# Refining and recursively building an inverse factor

**Lecturer.** Let $S$ be a real symmetric positive definite overlap matrix of size $N\times N$. An inverse factor is a square matrix $Z$ with $Z^TSZ=I$. Such a $Z$ is nonsingular, so $S=Z^{-T}Z^{-1}$ and $S^{-1}=ZZ^T$. For any nonsingular trial $Z$ define the residual
$$d=I-Z^TSZ. \tag{1}$$
It is symmetric. I write $\|\cdot\|$ for the spectral norm, which for a symmetric matrix is the largest modulus of an eigenvalue. $X<Y$ means that $Y-X$ is positive definite, and $X\le Y$ that it is positive semidefinite. The arithmetic of the derivation is exact.

**Student.** If $Z$ misses by $d$, what should I multiply it by?

**Lecturer.** Suppose $\|d\|<1$. Then $I-d$ is positive definite and has a positive definite inverse square root. The matrix $Z(I-d)^{-1/2}$ satisfies
$$(I-d)^{-1/2}\,Z^TSZ\,(I-d)^{-1/2}=(I-d)^{-1/2}(I-d)(I-d)^{-1/2}=I ,$$
so it is an inverse factor. To use matrix products alone, replace the inverse square root by its binomial series, cut after the power $m\ge1$:
$$Z'=Z\,p(d),\qquad p(x)=\sum_{k=0}^{m}b_kx^k,\qquad b_0=1,\quad b_k=\frac{2k-1}{2k}\,b_{k-1}. \tag{2}$$
The recurrence follows from $h(x)=(1-x)^{-1/2}$, which obeys $2(1-x)h'=h$. Comparing the coefficients of $x^{k-1}$ gives $2kb_k-2(k-1)b_{k-1}=b_{k-1}$.

## What one step does to the residual

**Student.** $Z$ and $S$ need not commute. Why may you treat this like a scalar series?

**Lecturer.** Because they enter through the product $Z^TSZ=I-d$ alone. Since $d$ is symmetric, so is $p(d)$, and
$$d'=I-p(d)\,Z^TSZ\,p(d)=I-p(d)(I-d)p(d)=f(d),\qquad f(x)=1-(1-x)p(x)^2. \tag{3}$$
The last rearrangement uses that polynomials in one matrix commute. Each eigenvalue $x$ of $d$ therefore becomes $f(x)$, with the same eigenvector.

For $m=1$ we have $p=1+x/2$, and
$$f(x)=1-(1-x)\left(1+x+\tfrac{x^2}{4}\right)=\tfrac34x^2+\tfrac14x^3 .$$

**Student.** That is second order for $m=1$. I want the order for every $m$, and I want to know that higher terms do no harm when $|x|$ is near 1.

**Lecturer.** Differentiate $f$:
$$f'(x)=p^2-2(1-x)pp'=p(x)\,\bigl[p(x)-2(1-x)p'(x)\bigr].$$
In the bracket, the coefficient of $x^k$ for $k<m$ is
$$b_k-2(k+1)b_{k+1}+2kb_k=(2k+1)b_k-2(k+1)b_{k+1}=0$$
by the recurrence. For $k=m$ there is no $b_{m+1}$ in $p$, so $(2m+1)b_m$ survives. Hence
$$f'(x)=(2m+1)\,b_m\,x^m\,p(x). \tag{4}$$
Because $b_0=1$, we have $f(0)=0$. Integration from 0 gives
$$f(x)=(2m+1)\,b_m\sum_{k=0}^{m}\frac{b_k}{m+1+k}\,x^{m+1+k}. \tag{5}$$
The lowest power is $m+1$. Its coefficient is $(2m+1)b_m/(m+1)=2b_{m+1}$, where $b_{m+1}$ is the next number of the recurrence. It is not zero, so the order is $m+1$ and no higher.

**Student.** And the harm near $|x|=1$?

**Lecturer.** Every coefficient in (5) is positive, and (3) gives $f(1)=1$, so the coefficients sum to 1. For $|x|\le1$ this yields
$$|f(x)|\le f(|x|)\le|x|^{m+1}. \tag{6}$$
The first inequality is the triangle inequality. The second holds because each power in (5) is at least $m+1$. Applied to all eigenvalues, (6) says $\|d'\|\le\|d\|^{m+1}$. Starting from $d_0$, after $n$ steps
$$\|d_n\|\le\|d_0\|^{(m+1)^n}, \tag{7}$$
which tends to zero whenever $\|d_0\|<1$.

## Does the factor itself converge?

**Student.** A small residual doesn't settle that. If $Q$ is orthogonal, $ZQ$ is an inverse factor whenever $Z$ is. Your iterates could wander among these.

**Lecturer.** They can't, and we can write down where they go. First, $p(x)>0$ for $-1<x<1$. For $x\ge0$ this is clear, since $p(x)\ge b_0=1$. For $x<0$ the terms alternate in sign, start with 1 and shrink strictly in modulus, because $b_k<b_{k-1}$ and $|x|<1$. Such a partial sum is positive.

We may therefore take the positive root of $1-f(x)=(1-x)p(x)^2$:
$$p(x)=\sqrt{\frac{1-f(x)}{1-x}} .$$
All residuals $d_0,d_1,\dots$ are polynomials in $d_0$ and commute. With $d_{k+1}=f(d_k)$ the product of the steps telescopes:
$$Z_n=Z_0\,p(d_0)p(d_1)\cdots p(d_{n-1})=Z_0(I-d_0)^{-1/2}(I-d_n)^{1/2}. \tag{8}$$
Since $d_n\to0$, the limit is $Z_\infty=Z_0(I-d_0)^{-1/2}$. This is the factor that the full series would have given in one step. The start thus selects one definite member of the family $ZQ$.

For the error, use
$$\left|\sqrt{1-x}-1\right|=\frac{|x|}{1+\sqrt{1-x}}\le|x|\qquad(x\le1).$$
With (8) it gives $\|Z_n-Z_\infty\|\le\|Z_\infty\|\,\|d_n\|$. The factor converges along with its residual.

## A start that satisfies the condition

**Student.** Everything hangs on $\|d_0\|<1$. Where do I get such a start without already knowing the answer?

**Lecturer.** Cut the basis into two parts and write
$$S=\begin{pmatrix}A&B\\B^T&C\end{pmatrix}.$$
The blocks $A$ and $C$ are positive definite, because $v^TAv$ is the value of the quadratic form of $S$ at the vector $(v,0)$, and likewise for $C$. Let $Z_A$ and $Z_C$ be inverse factors of $A$ and $C$, and take
$$Z_0=\begin{pmatrix}Z_A&0\\0&Z_C\end{pmatrix},\qquad d_0=-\begin{pmatrix}0&K\\K^T&0\end{pmatrix},\qquad K=Z_A^TBZ_C. \tag{9}$$
The diagonal blocks of $d_0$ vanish since $Z_A^TAZ_A=I$ and $Z_C^TCZ_C=I$. Squaring gives
$$d_0^2=\begin{pmatrix}KK^T&0\\0&K^TK\end{pmatrix},$$
so $\|d_0\|^2=\|K\|^2$, and $\|d_0\|=\|K\|$.

**Student.** But $B$ can be large. Strongly overlapping halves should break the bound.

**Lecturer.** Positive definiteness of the whole $S$ limits $B$. The matrix $Z_0$ is nonsingular, so $I-d_0=Z_0^TSZ_0>0$, which means $d_0<I$. Now let $J=\mathrm{diag}(I,-I)$, which flips the sign of all coefficients in the second part. It reverses the off-diagonal blocks, so $Jd_0J=-d_0$. The matrix $J(I-d_0)J$ is still positive definite, and it equals $I+d_0$. Together,
$$-I<d_0<I,\qquad\text{hence}\qquad \|d_0\|=\|K\|<1. \tag{10}$$
The premises are that $S$ is positive definite and that $Z_A$ and $Z_C$ are inverse factors of the diagonal blocks.

**Student.** "Less than 1" could mean a hair below 1, and then I iterate for ages.

**Lecturer.** The condition number controls the gap. Let $\kappa=\lambda_{\max}/\lambda_{\min}$ be the ratio of the extreme eigenvalues of $S$. The matrix $JSJ$ has the same eigenvalues as $S$, so
$$JSJ\le\lambda_{\max}I=\kappa\lambda_{\min}I\le\kappa S .$$
Multiply by $Z_0^T$ from the left and $Z_0$ from the right. As $Z_0$ is block diagonal it commutes with $J$, and we get $I+d_0\le\kappa(I-d_0)$. Put $\nu=\|K\|$. The relation $Jd_0J=-d_0$ makes the spectrum of $d_0$ symmetric about zero, so $+\nu$ is an eigenvalue. On its eigenvector the inequality reads $1+\nu\le\kappa(1-\nu)$, or
$$\nu\le\rho=\frac{\kappa-1}{\kappa+1}. \tag{11}$$
For $\kappa>1$ and a tolerance $0<\tau<1$, (7) then guarantees $\|d_n\|\le\tau$ once
$$n\ge\frac{\ln(\ln\tau/\ln\rho)}{\ln(m+1)} . \tag{12}$$

**Student.** Can I predict the residual instead of just bounding it?

**Lecturer.** Yes, for this start. By (5), $f$ increases on $[0,1]$. Every eigenvalue $x$ of $d_0$ has $|x|\le\nu$, so (6) gives $|f(x)|\le f(\nu)$. Since $+\nu$ is an eigenvalue, $f(\nu)$ is an eigenvalue of $d_1$ and is its norm. The same argument applies to each later step, so
$$\|d_{n+1}\|=f(\|d_n\|),\qquad\|d_0\|=\nu. \tag{13}$$
The norm of a large matrix follows a recursion for one number.

## The recursion

**Student.** You've moved the problem, not solved it. I still need $Z_A$ and $Z_C$.

**Lecturer.** Treat them the same way:

1. If the block is a single number $s>0$, return $s^{-1/2}$.
2. Otherwise cut it into two nonempty parts and find the inverse factor of each diagonal block by this same procedure.
3. Put the two factors on the diagonal as in (9).
4. Repeat step (2) of the refinement until $\|d\|\le\tau$.

The blocks shrink at each cut, so the procedure reaches single numbers. Each block is a principal block of $S$ and is positive definite, so (10) applies at each level. The quadratic form of a block is that of $S$ on a subset of vectors. Its extreme eigenvalues therefore lie between $\lambda_{\min}$ and $\lambda_{\max}$, and its condition number is at most $\kappa$. With exact factors from below, the step count (12) thus serves all levels. It contains $N$ through $\kappa$ alone. For $N=2^L$ and equal cuts there are $L$ levels of merging.

**Student.** "With exact factors from below." But item 4 stops at a tolerance. Your $Z_A$ and $Z_C$ are never exact.

**Lecturer.** The premise does matter. Take
$$S=\begin{pmatrix}1&\tfrac12\\\tfrac12&1\end{pmatrix},\qquad Z_0=\sqrt{\tfrac32}\,I .$$
The eigenvalues of $d_0$ are $1-\tfrac32(1\pm\tfrac12)$, and one of them is $-\tfrac54$. A badly scaled block-diagonal start violates the condition.

For odd $m$, however, the factors that the procedure delivers are safe even when stopped early. By (4) and $p>0$, $f'$ then has the sign of $x$ on $(-1,1)$, so $f\ge0$ there. After at least one step from a start with norm below 1, a lower-level residual is positive semidefinite. For a single number it is zero. Hence $P=Z_A^TAZ_A\le I$ and $Q=Z_C^TCZ_C\le I$. Write $M=Z_0^TSZ_0$, which is positive definite. Adding $JMJ$ cancels the off-diagonal blocks:
$$M+JMJ=2\begin{pmatrix}P&0\\0&Q\end{pmatrix}\le2I .$$
Since $JMJ>0$, it follows that $0<M<2I$, and $d_0=I-M$ again has norm below 1. By induction from the single numbers upwards, each level converges.

**Student.** And for even $m$?

**Lecturer.** Then (4) gives $f'>0$ on $(-1,1)$ except at $x=0$, so negative eigenvalues stay negative. $P$ or $Q$ can exceed $I$, and this argument no longer applies. A sufficient condition for any $m$ comes from splitting $d_0$ into its diagonal and off-diagonal blocks:
$$\max(\|I-P\|,\|I-Q\|)+\|Z_A^TBZ_C\|<1 .$$

## A bisected wire in numbers

**Student.** Show me one case where I can check all of this.

**Lecturer.** Take a model semiconductor nanowire of 8 equally spaced sites, cut in the middle into two halves of 4. Its minimal basis has one normalised s-type Gaussian per site, proportional to $e^{-\alpha r^2}$ with $r$ the distance from the site. The assumed spacing is $a=$ 0.25 nm and the assumed exponent is $\alpha=$ 30 nm$^{-2}$. The numbers below belong to this model.

Completing the square in the product of two such Gaussians gives
$$S_{ij}=e^{-\alpha a^2(i-j)^2/2}=s^{(i-j)^2},\qquad s=e^{-\alpha a^2/2}.$$
Here $s=$ 0.392.

**Student.** Is this $S$ positive definite, or do you hope so?

**Lecturer.** The form $c^TSc$ is the integral of the square of $\sum_ic_i\chi_i$, where $\chi_i$ are the basis functions. It vanishes only if that sum vanishes everywhere. On the wire axis, with coordinate $x$, the sum is proportional to
$$e^{-\alpha x^2}\sum_ic_i\,e^{-\alpha a^2i^2}\,t^{\,i},\qquad t=e^{2\alpha ax}.$$
A polynomial that is zero for all $t>0$ has zero coefficients, so all $c_i=0$. The computed extreme eigenvalues are 0.301 and 1.77. They give $\kappa=$ 5.89, and (11) promises $\nu\le$ 0.710.

Now run the recursion. Single sites have $S_{ii}=1$ and factor 1. Five steps with $m=1$ merge sites into pairs, and five more merge pairs into halves. The two halves have the same overlap matrix, so one factor serves both. Its residual norm is below 10⁻¹⁰.

**Student.** How do I get $\nu$ without trusting those factors?

**Lecturer.** With $w=Z_0v$, the equation $Z_0^TSZ_0v=\lambda v$ becomes
$$Sw=\lambda\begin{pmatrix}A&0\\0&C\end{pmatrix}w .$$
Its largest eigenvalue is $1+\nu$, and it needs the overlap blocks alone. The result is $\nu=$ 0.451, which respects the bound. From there (13) gives the residual norms of the final merge. For $m=1$ the map is the cubic found above. For $m=2$, (5) gives
$$f(x)=\tfrac58x^3+\tfrac{15}{64}x^4+\tfrac9{64}x^5 .$$

| Step $n$ | $\|d_n\|$ for $m=1$ | $\|d_n\|$ for $m=2$ |
|---|---|---|
| 0 | 0.451 | 0.451 |
| 1 | 0.175 | 0.0697 |
| 2 | 0.0244 | 2.17 × 10⁻⁴ |
| 3 | 4.52 × 10⁻⁴ | 6.38 × 10⁻¹² |

For $m=1$, bound (7) allows $\nu^8=$ 0.00171 after three steps, and the table entry lies below it.

Five steps with $m=1$ complete the factor $Z$ of the whole wire. The element of $ZZ^T$ that links the two sites at the cut is −0.684591. Direct inversion of $S$ gives −0.684591 for the same element.

Bound (11), $\nu\le\rho$, is plotted for the final merge of this wire against the spacing $a$, with the 8 sites and $\alpha=$ 30 nm$^{-2}$ held fixed. As the sites move together, both $\nu$ and $\rho$ rise towards 1, but $\nu$ stays below $\rho$ and $\rho$ stays below 1.

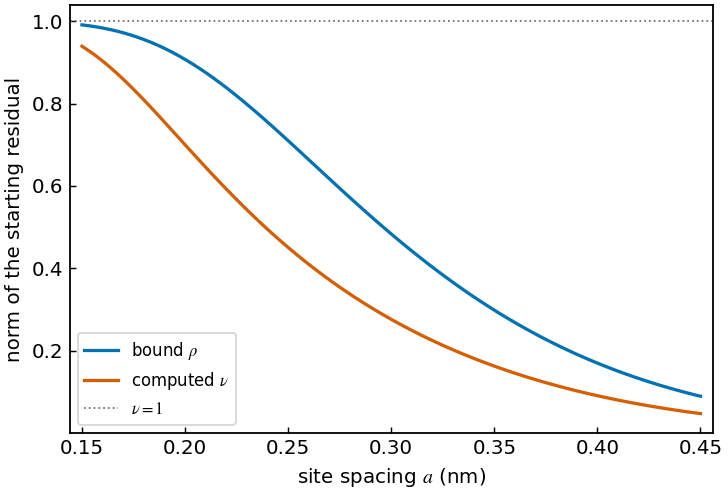

